ANGULAR-MOMENTUM-PROJECTED DENSITY OF STATES OF FREE ELECTRONS IN A SPHERE

RESULT

Free electrons of energy E = ħ²k²/(2m), a sphere of radius R, x = kR. The density of states inside the sphere with angular momentum l about its centre is

n_l(E) = (2l+1) g₀(E) 2πR³ [ j_l(x)² − j_{l−1}(x) j_{l+1}(x) ].

Here g₀ is the free density of states per volume and j_l is the spherical Bessel function. Summed over l, the n_l give g₀ times the sphere volume. For x → 0, n_l varies as E^(l+1/2).

1. PREMISES AND CONVENTIONS

• The potential is constant. E is measured from the band bottom, E > 0.
• The states are ψ_k(r) = V^(−1/2) exp(ik·r) in a periodic box of volume V, with V → ∞ at fixed R.
• Both spins are counted. n_l has the unit 1/energy, g₀ the unit 1/(energy × volume).
• The origin is the sphere centre. Moving the centre multiplies ψ_k by a phase, so no weight below depends on its position.
• k̂ and r̂ are unit vectors, and u = k̂·r̂.
• P_l is the Legendre polynomial with P_l(1) = 1.
• (2l+1)!! = 1·3·5···(2l+1).

Definition. Let ψ_k,l be the part of ψ_k that lies, at each r, in the space of spherical harmonics of degree l. Its weight in the sphere is

w_l(k) = ∫₀^R r² dr ∫ dΩ |ψ_k,l|²,

and the projected density of states is

n_l(E) = 2 Σ_k δ(E − E_k) w_l(k).   (1)

Free density of states. The number of states per volume with wave number below k is

2 · (4πk³/3)/(2π)³ = k³/(3π²).

Its derivative with respect to E, with dE/dk = ħ²k/m, is

g₀(E) = (k²/π²) · m/(ħ²k) = mk/(π²ħ²).   (2)

2. PLANE WAVE IN ANGULAR CHANNELS

Define, for l = 0, 1, 2, …,

j_l(x) = (1/(2 i^l)) ∫₋₁¹ P_l(u) exp(ixu) du.   (3)

For l = 0 this gives j₀ = sin x / x.

The P_l are complete and orthogonal on −1 ≤ u ≤ 1, with ∫ P_l² du = 2/(2l+1). The coefficient of P_l in exp(ixu) is therefore (2l+1)/2 times the integral in (3):

exp(ikr u) = Σ_l (2l+1) i^l j_l(kr) P_l(u),   (4)

with convergence in the mean square over u.

As a function of r̂, P_l(k̂·r̂) is a spherical harmonic of degree l. The l-th term of (4), divided by √V, is thus ψ_k,l.

Angular integral: ∫ dΩ P_l² = 2π · 2/(2l+1) = 4π/(2l+1). Hence

∫ dΩ |ψ_k,l|² = (1/V)(2l+1)² j_l(kr)² · 4π/(2l+1) = (4π/V)(2l+1) j_l(kr)².

The weight is

w_l(k) = (4π/V)(2l+1) ∫₀^R r² j_l(kr)² dr.   (5)

It depends on k through its magnitude alone, so it leaves the sum in (1) as a factor. The rest of the sum is 2 Σ_k δ(E − E_k) = V g₀(E). The volume V cancels:

n_l(E) = 4π(2l+1) g₀(E) ∫₀^R r² j_l(kr)² dr.   (6)

Single m. The addition theorem reads

P_l(k̂·r̂) = (4π/(2l+1)) Σ_m Y_lm(r̂) Y_lm*(k̂).

The part of V|ψ_k,l|² with a given m, integrated over r̂, is 16π² j_l² |Y_lm(k̂)|². Averaged over the directions of k̂ it is 4π j_l², the same for each m. Each of the 2l+1 orbitals therefore carries n_l/(2l+1).

3. RECURRENCES

Two Legendre identities hold for l ≥ 1:

(2l+1) u P_l = (l+1) P_{l+1} + l P_{l−1},
(2l+1) P_l = P′_{l+1} − P′_{l−1}.

(a) Differentiate (3) with respect to x. This brings down iu, and the first identity gives

(2l+1) j_l′ = l j_{l−1} − (l+1) j_{l+1}.

(b) Insert the second identity in (3) and integrate by parts. The boundary term vanishes because P_{l+1} = P_{l−1} at u = ±1. The result is

(2l+1) j_l / x = j_{l−1} + j_{l+1}.

Eliminate j_{l+1}, then j_{l−1}, from (a) with the help of (b):

j_l′ = j_{l−1} − (l+1) j_l / x,   (7)
j_l′ = l j_l / x − j_{l+1}.   (8)

Case l = 0. Differentiating (3) with P₁ = u gives j₀′ = −j₁, which is (8). Define j₋₁ = cos x / x. Then j₋₁ − j₀/x = cos x / x − sin x / x² = j₀′, which is (7). Also j₋₁′ = −j₋₁/x − j₀, which is (8) with l = −1. Both relations can thus be used wherever the next section needs them.

4. THE RADIAL INTEGRAL

Claim:

∫₀^x t² j_l(t)² dt = (x³/2) [ j_l(x)² − j_{l−1}(x) j_{l+1}(x) ].   (9)

Proof. Call the right side F(x). Its derivative is

F′ = (3x²/2)[ j_l² − j_{l−1}j_{l+1} ] + (x³/2)[ 2j_l j_l′ − j′_{l−1} j_{l+1} − j_{l−1} j′_{l+1} ].

The three products in the second bracket are:

• Half the sum of (7) and (8) is j_l′, so
  2j_l j_l′ = j_l j_{l−1} − j_l j_{l+1} − j_l²/x.
• (8) with l−1 in place of l gives
  −j′_{l−1} j_{l+1} = −((l−1)/x) j_{l−1}j_{l+1} + j_l j_{l+1}.
• (7) with l+1 in place of l gives
  −j_{l−1} j′_{l+1} = −j_{l−1} j_l + ((l+2)/x) j_{l−1}j_{l+1}.

The mixed products with j_l cancel in the sum, which leaves

−j_l²/x + (3/x) j_{l−1}j_{l+1}.

Therefore

F′ = (3x²/2) j_l² − (3x²/2) j_{l−1}j_{l+1} − (x²/2) j_l² + (3x²/2) j_{l−1}j_{l+1} = x² j_l².

At x → 0, F → 0. For l ≥ 1 the bracket is finite there. For l = 0 the factor x³ outweighs the 1/x of j₋₁. Integration from 0 to x proves (9).

Substitute t = kr in (6):

∫₀^R r² j_l(kr)² dr = k⁻³ ∫₀^x t² j_l(t)² dt = (R³/2)[ j_l² − j_{l−1}j_{l+1} ].

With the prefactor 4π(2l+1) g₀ this is

n_l(E) = (2l+1) g₀(E) 2πR³ [ j_l(x)² − j_{l−1}(x) j_{l+1}(x) ],   x = kR.   (10)

Closed forms. Insert j₋₁ = cos x / x, j₀ = sin x / x, j₁ = sin x / x² − cos x / x, and j₂ = 3j₁/x − j₀ from (b):

n₀ = (2πg₀R³/x²) [ 1 − sin(2x)/(2x) ],
n₁ = (6πg₀R³/x²) [ 1 + sin(2x)/(2x) − 2 sin²x / x² ].

5. SUM OVER l

Parseval's theorem for (4), with |exp(ixu)|² = 1, gives

2 = Σ_l (2l+1)² j_l(x)² · 2/(2l+1), hence Σ_l (2l+1) j_l(x)² = 1.   (11)

Sum (6) over l. All terms are non-negative, so sum and integral may be exchanged:

Σ_l n_l(E) = 4π g₀ ∫₀^R r² dr = g₀(E) · 4πR³/3.   (12)

The channels together contain the full free density of states of the sphere. The share of channel l is

p_l = n_l / (4πR³g₀/3) = (3/2)(2l+1)[ j_l² − j_{l−1}j_{l+1} ].

6. LOW ENERGY

Integral form of j_l. Insert Rodrigues' formula P_l = (1/(2^l l!)) d^l(u²−1)^l/du^l in (3) and integrate by parts l times. The boundary terms vanish, because each derivative of (u²−1)^l of order below l is zero at u = ±1. The part odd in u drops out:

j_l(x) = ( x^l / (2^(l+1) l!) ) ∫₋₁¹ (1−u²)^l cos(xu) du.

Two integrals are needed:

∫₋₁¹ (1−u²)^l du = 2^(2l+1) (l!)² / (2l+1)!,
∫₋₁¹ u²(1−u²)^l du = (1/(2l+3)) ∫₋₁¹ (1−u²)^l du.

Since (2l+1)! = (2l+1)!! 2^l l!, the first one gives

j_l(x) = ( x^l / (2l+1)!! ) c_l(x),

where c_l is the average of cos(xu) with the weight (1−u²)^l.

Bounds on c_l. From |cos| ≤ 1 follows c_l² ≤ 1. From cos y ≥ 1 − y²/2 and the second integral follows c_l ≥ 1 − a, with a = x²/(2(2l+3)). Then c_l² ≥ 1 − 2a:

• for a ≤ 1, because (1−a)² ≥ 1 − 2a;
• for a > 1, because 1 − 2a is negative.

So

1 − x²/(2l+3) ≤ c_l(x)² ≤ 1.

Insert j_l(t)² = t^(2l) c_l(t)² / [(2l+1)!!]² in ∫₀^x t² j_l² dt and integrate both bounds. With

L_l = 4πR³ g₀ (2l+1) x^(2l) / ( (2l+3) [(2l+1)!!]² )   (13)

the result is

1 − x²/(2l+5) ≤ n_l / L_l ≤ 1.   (14)

L_l is an upper bound at any energy, and n_l/L_l → 1 for x → 0.

Power law. g₀ varies as E^(1/2) and x^(2l) as E^l. Hence

n_l ∝ E^(l+1/2) for x² ≪ 2l+5.

Local exponent at any energy. At fixed R, (6) and (2) give n_l ∝ x⁻² ∫₀^x t² j_l² dt. Since x ∝ E^(1/2), d/d ln E = (x/2) d/dx, and therefore

s_l = d ln n_l / d ln E = −1 + (x/2) · x² j_l² / ∫₀^x t² j_l² dt.

With (9) this becomes

s_l = −1 + j_l² / [ j_l² − j_{l−1}j_{l+1} ].   (15)

For x → 0 the integral tends to x³ j_l²/(2l+3), so s_l → −1 + (2l+3)/2 = l + 1/2, in agreement with the power law.

7. ILLUSTRATION: A MODEL WIRING METAL NEAR ITS CONDUCTION BAND BOTTOM

Model. The conduction band of a metal line is taken as a free-electron band with the free electron mass. The sphere around one atomic site has an assumed radius R = 0.15 nm. The energy is E = 1 eV above the band bottom.

Wave number and argument:

k = √(2mE)/ħ = 5.12 nm⁻¹
x = kR = 0.768

Free density of states from (2), and its content in the sphere from (12):

g₀ = 6.81 eV⁻¹ nm⁻³
g₀ · 4πR³/3 = 0.0963 eV⁻¹

Channels from (10), shares p_l, upper bounds from (13), and exponents from (15):

l | n_l (eV⁻¹) | p_l (%) | L_l (eV⁻¹) | s_l
0 | 0.0855 | 88.8 | 0.0963 | 0.381
1 | 0.0105 | 10.9 | 0.0114 | 1.42
2 | 3.00 × 10⁻⁴ | 0.311 | 3.20 × 10⁻⁴ | 2.43

By the sum rule (12), all channels with l ≥ 3 together hold the remaining 0.00416 % of the density of states in the sphere.

In this model the s channel holds more than the other channels together. Each exponent in the table lies below its limit l + 1/2. The p and d shares tend to zero at the band bottom, as E and E² respectively, and the s share tends to one.

E is varied in the plot at fixed R = 0.15 nm, which shows n_l from (10) and the upper bounds L_l from (13) for l = 0, 1, 2. At low energy each n_l follows its bound, a straight line of slope l + 1/2 on the logarithmic axes, and at higher energy it falls below it. The s channel, the largest near the band bottom, is there overtaken by the p and d channels.

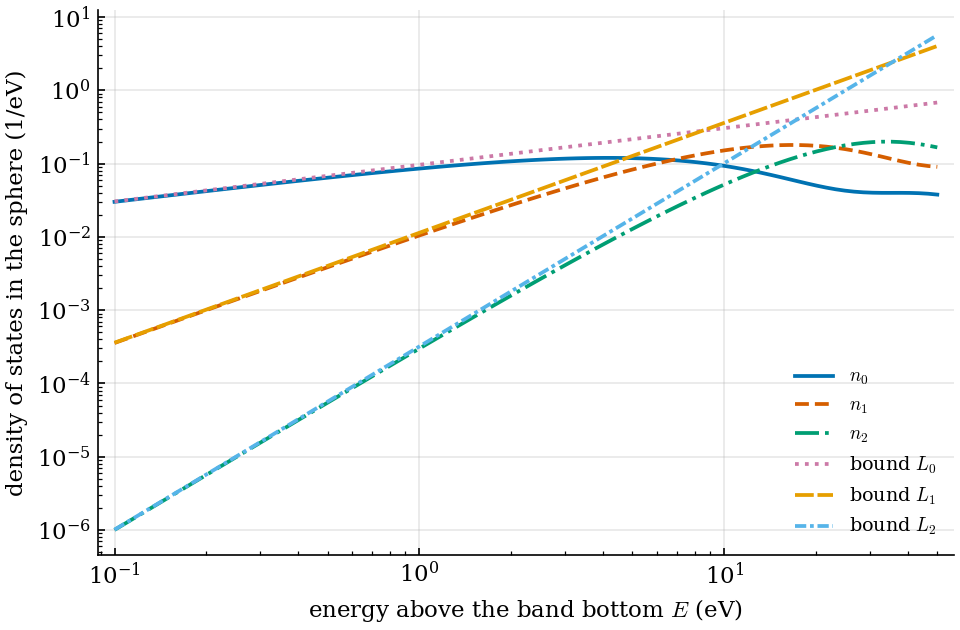

